# Capacitive controlled-phase time of two singlet-triplet qubits

## Statement

Two double quantum dots in silicon hold two electrons each. If simultaneous (0,2) occupation of both double dots costs an extra energy $E_c$, weak capacitive coupling adds to the logical Hamiltonian the term

$$
H_{\rm int}=g\,|SS\rangle\langle SS|,\qquad 
g=E_c\,\frac{dJ_1}{d\varepsilon_1}\,\frac{dJ_2}{d\varepsilon_2},
$$

to first order in $E_c$. At constant detunings it produces a controlled-Z gate, up to local phases and a global phase, first at the time

$$
\tau=\frac{\pi\hbar}{|g|}.
$$

Here $J_i$ is the exchange splitting and $\varepsilon_i$ the detuning of double dot $i$, both energies, so the derivatives are pure numbers.

## Model and conventions

For each double dot, the singlet basis is $\{(1,1)S,(0,2)S\}$, and

$$
H_i=\begin{pmatrix}0&t_i\\ t_i&-\varepsilon_i\end{pmatrix},\qquad t_i>0 .
$$

Positive detuning favours (0,2), and $t_i$ is the full matrix element between the two singlets. The triplet $T_0$ stays in (1,1) at energy zero. There is no magnetic-field difference between the dots of a pair and no spin-orbit coupling, so singlet and triplet do not mix. No electron tunnels between the pairs.

The eigenvalues of $H_i$ are $-J_i$ and $K_i$, with

$$
J_i=\frac{\varepsilon_i+\Omega_i}{2},\qquad K_i=J_i-\varepsilon_i,\qquad 
\Omega_i=J_i+K_i=\sqrt{\varepsilon_i^2+4t_i^2}.
$$

The logical state $S$ is the lower singlet at the hold detuning, and $J_i=E_{T,i}-E_{S,i}$.

Let $n_i$ be the projector onto (0,2) in pair $i$. The electrostatic energy of the four charge configurations has the form

$$
E(n_1,n_2)=E_{00}+A_1n_1+A_2n_2+E_cn_1n_2,
$$

$$
E_c=E(1,1)-E(1,0)-E(0,1)+E(0,0).
$$

The constant is a global energy shift, and $A_1,A_2$ are absorbed into the detunings. The coupled Hamiltonian is therefore $H=H_1+H_2+E_cn_1n_2$.

## First derivation: perturbation theory and the charge response

**Step 1: charge from exchange.** Since $\partial H_i/\partial\varepsilon_i=-n_i$, the Hellmann–Feynman theorem for the normalized, nondegenerate lower singlet gives

$$
\frac{dE_{S,i}}{d\varepsilon_i}=-\langle S_i|n_i|S_i\rangle\equiv-P_i .
$$

The triplet energy is constant, so $dJ_i/d\varepsilon_i=P_i$. The slope of the exchange splitting is the (0,2) probability of the logical singlet.

**Step 2: projection of the coupling.** The operator $n_1n_2$ preserves the spin state of each pair, so it has no matrix elements between different logical states. It vanishes whenever either pair is in $T_0$. In $|SS\rangle$, a product state at zeroth order, its expectation value factorizes:

$$
\langle SS|E_cn_1n_2|SS\rangle=E_cP_1P_2
=E_c\frac{dJ_1}{d\varepsilon_1}\frac{dJ_2}{d\varepsilon_2}=g .
$$

First-order perturbation theory then gives

$$
H_{\rm eff}=-J_1\Pi_1-J_2\Pi_2+g\,\Pi_{SS},
$$

where $\Pi_i$ projects pair $i$ onto $S$ and $\Pi_{SS}=\Pi_1\Pi_2$.

**Step 3: the gate.** All terms commute. The first two generate local phases. Because $\Pi_{SS}^2=\Pi_{SS}$, the third generates

$$
e^{-igt\Pi_{SS}/\hbar}=1+\left(e^{-igt/\hbar}-1\right)\Pi_{SS}.
$$

At $t=\tau$ this is $1-2\Pi_{SS}$, for either sign of $g$. Let $Z_i$ be $+1$ on $S$ and $-1$ on $T_0$. In the order $SS,ST_0,T_0S,T_0T_0$,

$$
Z_1Z_2(1-2\Pi_{SS})=\mathrm{diag}(-1,-1,-1,1)=-\,\mathrm{diag}(1,1,1,-1).
$$

The last matrix is the controlled-Z gate with $S$ as logical 0 and $T_0$ as logical 1. This proves the stated interaction and gate time. $\square$

## Second derivation: secular determinant and phase invariant

This route uses neither eigenvectors nor expectation values.

**Step 1: the determinant.** When both pairs are singlets, the charge basis is $(1,1)(1,1)$, $(1,1)(0,2)$, $(0,2)(1,1)$, $(0,2)(0,2)$. In it

$$
H=\begin{pmatrix}
0&t_2&t_1&0\\
t_2&-\varepsilon_2&0&t_1\\
t_1&0&-\varepsilon_1&t_2\\
0&t_1&t_2&-\varepsilon_1-\varepsilon_2+E_c
\end{pmatrix}.
$$

The coupling $E_c$ enters one diagonal element, so the determinant is linear in it:

$$
\det(E-H)=D_0(E)-E_cM(E).
$$

At $E_c=0$ the energies are sums of one-pair energies, hence

$$
D_0=(E+J_1+J_2)(E+J_1-K_2)(E-K_1+J_2)(E-K_1-K_2).
$$

The minor belonging to the last diagonal element is

$$
M=E(E+\varepsilon_1)(E+\varepsilon_2)-t_2^2(E+\varepsilon_1)-t_1^2(E+\varepsilon_2).
$$

**Step 2: the root's slope.** Follow the lowest root from $E_0=-J_1-J_2$. It is simple because $\Omega_1,\Omega_2>0$. Implicit differentiation of $D_0(E)=E_cM(E)$ gives

$$
\left.\frac{dE}{dE_c}\right|_{0}=\frac{M(E_0)}{D_0'(E_0)} .
$$

The denominator is the product of the other three factors at $E_0$:

$$
D_0'(E_0)=(-\Omega_2)(-\Omega_1)(-\Omega_1-\Omega_2)=-\Omega_1\Omega_2(\Omega_1+\Omega_2).
$$

For the numerator, use $t_i^2=J_iK_i$ and $\varepsilon_i=J_i-K_i$:

$$
\begin{aligned}
M(E_0)={}&-(J_1+J_2)(K_1+J_2)(K_2+J_1)\\
&+J_2K_2(K_1+J_2)+J_1K_1(K_2+J_1)\\
={}&-J_1J_2(\Omega_1+\Omega_2).
\end{aligned}
$$

The quotient is $J_1J_2/(\Omega_1\Omega_2)$.

**Step 3: the exchange derivatives.** The lower one-pair root satisfies $J_i^2-\varepsilon_iJ_i-t_i^2=0$. Differentiating at fixed $t_i$,

$$
\frac{dJ_i}{d\varepsilon_i}=\frac{J_i}{2J_i-\varepsilon_i}=\frac{J_i}{\Omega_i}.
$$

The energy shift of $SS$ is thus $\delta=E_c(dJ_1/d\varepsilon_1)(dJ_2/d\varepsilon_2)=g$ to first order. If either pair is in $T_0$, the charge configuration with both pairs in (0,2) is absent and the shift is zero. The four logical energies are

$$
E_{SS}=-J_1-J_2+g,\quad E_{ST}=-J_1,\quad E_{TS}=-J_2,\quad E_{TT}=0 .
$$

These energies define $g\,|SS\rangle\langle SS|$ as the added term in the logical Hamiltonian.

**Step 4: the gate time.** Let a diagonal gate multiply logical state $ab$ by $e^{i\theta_{ab}}$. Define

$$
\chi=\theta_{SS}-\theta_{ST}-\theta_{TS}+\theta_{TT}.
$$

With $x_a=0$ for $S$ and $1$ for $T_0$,

$$
\theta_{ab}=\theta_{SS}+(\theta_{TS}-\theta_{SS})x_a+(\theta_{ST}-\theta_{SS})x_b+\chi x_ax_b .
$$

The first term is a global phase and the next two are local phases. None of them changes $\chi$, so the gate is a controlled-Z up to these phases exactly when $\chi=\pi$ modulo $2\pi$. Inserting $\theta_{ab}=-E_{ab}t/\hbar$ gives $\chi=-gt/\hbar$. The condition is first met at $t=\pi\hbar/|g|$. $\square$

## What each route assumes

Both routes assume constant detunings during the gate, conserved spin states of each pair, no tunnelling between pairs, nonzero $g$, and first order in $E_c$. Phases gathered while the detunings are ramped are not part of $\tau$.

**The first route** needs a nondegenerate logical level whose Hamiltonian depends on detuning through $-\varepsilon_in_i$. It does not need the two-level form of $J_i$. Suppose $T_0$ also has a (0,2) probability $P_{T,i}$, with $n_i$ now counting (0,2) states of either spin. Hellmann–Feynman then gives $dJ_i/d\varepsilon_i=P_{S,i}-P_{T,i}$, and the combination of first-order shifts that enters $\chi$ is

$$
E_c(P_{S,1}-P_{T,1})(P_{S,2}-P_{T,2})
=E_c\frac{dJ_1}{d\varepsilon_1}\frac{dJ_2}{d\varepsilon_2}.
$$

The formula $\tau=\pi\hbar/|g|$ is unchanged, with $g$ formed from these slopes; the interaction equals $g|SS\rangle\langle SS|$ up to local terms and a constant.

**The second route** needs the two-level singlet Hamiltonian and a triplet without (0,2) weight. In return, its quartic equation $D_0(E)=E_cM(E)$ holds within the model before any expansion in $E_c$.

## Condition for weak coupling

The state with both pairs in (0,2) has weights $P_i$ on the lower and $1-P_i$ on the upper singlet of each pair. Second-order perturbation theory therefore gives

$$
\delta=g\left(1-E_c\Sigma\right)+O(E_c^3),
$$

$$
\Sigma=\frac{(1-P_1)P_2}{\Omega_1}+\frac{P_1(1-P_2)}{\Omega_2}+\frac{(1-P_1)(1-P_2)}{\Omega_1+\Omega_2}.
$$

The three numerators add to $1-P_1P_2$, so $|E_c|\Sigma<|E_c|/\min(\Omega_1,\Omega_2)$. The expansion is controlled by $|E_c|\ll\min(\Omega_1,\Omega_2)$. To this order the gate time becomes $\tau(1+E_c\Sigma)$.

## A screened silicon MOS model

Place the two double dots side by side, parallel to each other, with assumed dot spacing $a$ = 100 nm within a pair and assumed distance $b$ = 150 nm between the pairs. Both (0,2) transfers point in the same direction. An ideal metal gate plane lies at an assumed height $d$ = 10 nm above the point-like electrons. The model fills all space below the gate, oxide included, with the relative permittivity of silicon, $\epsilon_r$ = 11.7 (compiled value at 300 K, Ioffe Institute).

The image charge gives two electrons at lateral distance $r$ the mutual energy

$$
V(r)=\frac{e^2}{4\pi\epsilon_0\epsilon_r}\left(\frac1r-\frac1{\sqrt{r^2+4d^2}}\right).
$$

Each transfer removes an electron from one dot and adds it to the other. The four mutual terms combine to

$$
E_c=2\left[V(b)-V\!\left(\sqrt{a^2+b^2}\right)\right].
$$

This gives $E_c$ = 0.00607 meV, against 0.276 meV without the gate plane. For $d\ll b$, expansion of the square root gives $V\propto d^2/r^3$. Hence $E_c\propto d^2$ and, at fixed exchange slopes, $\tau\propto d^{-2}$: stronger screening lengthens the gate.

The remaining parameters are assumed:

| Quantity | Pair 1 | Pair 2 |
|---|---:|---:|
| $t_i$ (meV), assumed | 0.05 | 0.06 |
| $\varepsilon_i$ (meV), assumed | −0.1 | −0.08 |
| $\Omega_i$ (meV) | 0.141 | 0.144 |
| $dJ_i/d\varepsilon_i$ | 0.146 | 0.223 |

Here $E_c$ is less than a tenth of either $\Omega_i$. The interaction is $g$ = 1.98 × 10⁻⁴ meV, and the first-order gate time is $\tau$ = 10.4 ns. Diagonalizing the four-by-four Hamiltonian and using its lowest-level shift in place of $g$ gives 10.7 ns. The second-order formula gives 10.7 ns. These times belong to the model with its assumed geometry and parameters.

The gate height $d$ is varied in the plot of the gate time, with $a$ = 100 nm, $b$ = 150 nm and all other parameters held at the values above. Close to the gate plane the first-order time and the diagonalization nearly coincide and follow the $d^{-2}$ law. Farther away screening weakens and $E_c$ grows, so the first-order formula gives too short a time, and the $d^{-2}$ limit an even shorter one.

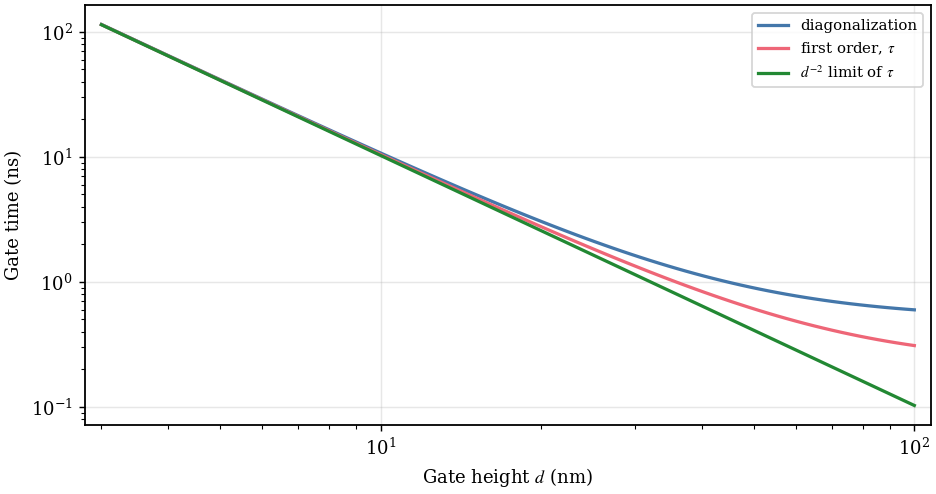

